# One electron at a rough interface

An electron at the Fermi energy moves to the right in a model quantum well. One interface is rough, with rms height 0.30 nm. Heights closer together than $a$ are taken as fully correlated, and those farther apart as uncorrelated. $S(q)$ is the Fourier transform of this correlation function, and $q$ is the wavevector transferred in a collision.

In lowest order, without screening, collisions remove the electron's forward momentum at the rate

$$\frac1\tau=B\int_0^{\pi}S(q)(1-\cos\theta)\,d\theta,\qquad B>0.$$

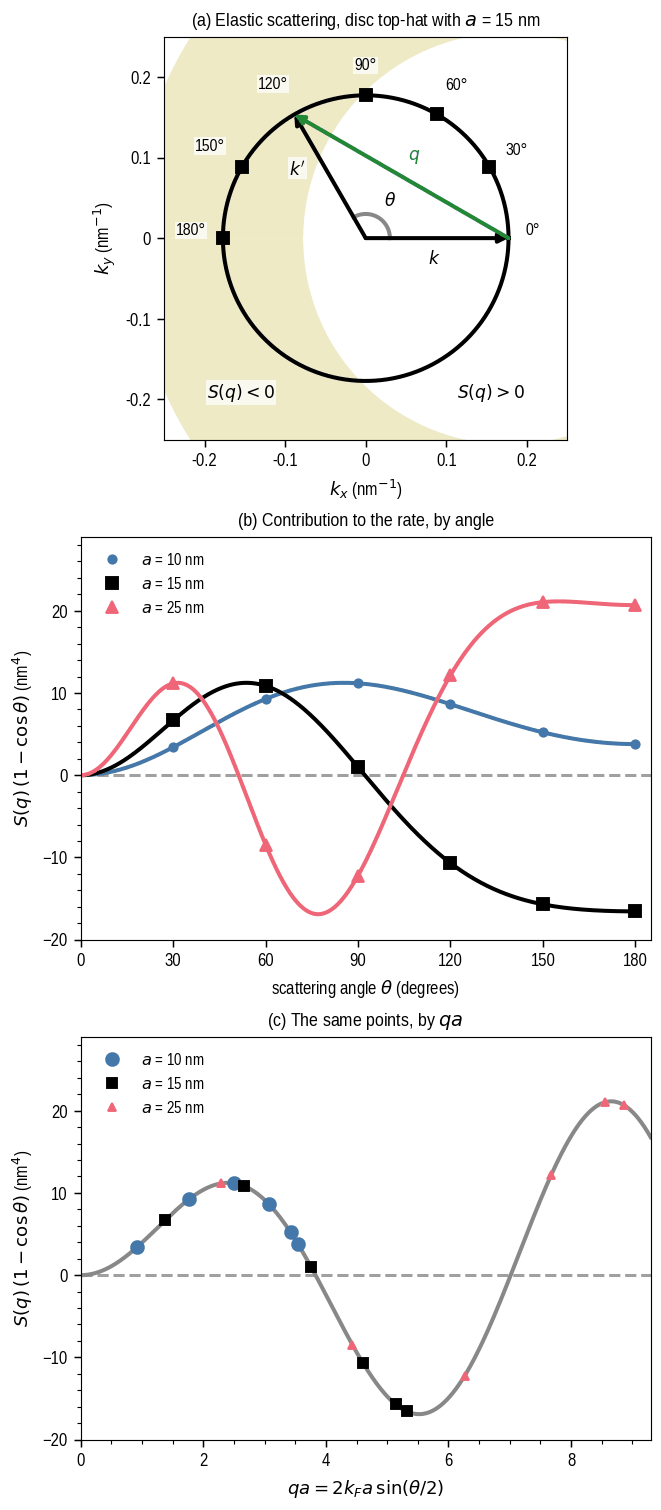

**Questions**

1. For $a=15$ nm, estimate the integral from the markers in panel (b). What happens to the forward momentum?
2. Repeat for $a=25$ nm. Use panel (c) to explain the change.
3. For which of the three values of $a$ could this correlation function describe a real surface?

**Solution**

**1.** The markers are 30° apart, or $\pi/6$. In the trapezoidal rule, the point at 0° adds nothing and the one at 180° counts half. The black squares give

$$\frac{\pi}{6}\left(7+11+1-11-16-\frac{17}{2}\right)\approx-9\ \text{nm}^4 .$$

Reading errors of 1 nm⁴ per marker cannot reverse the sign. The rate is negative: on average, collisions would increase the electron's forward momentum.

**2.** The same sum over the triangles gives about $+18$ nm⁴. At fixed $\theta$, a larger $a$ moves the electron to larger $qa$. In panel (c), the last three triangles have passed the second zero crossing, so strong backscattering counts as positive again. It outweighs the two triangles in the trough.

**3.** None. $S(q)$ should be the mean-square strength of the surface ripple with wavevector $q$, which cannot be negative. The positive total at 25 nm merely hides negative contributions. At 10 nm the electron never meets them: its largest $qa$, at $\theta=180^\circ$, stops just short of the first crossing. But $a$ only rescales the correlation function, so the forbidden trough is still there, at wavevectors this electron cannot reach.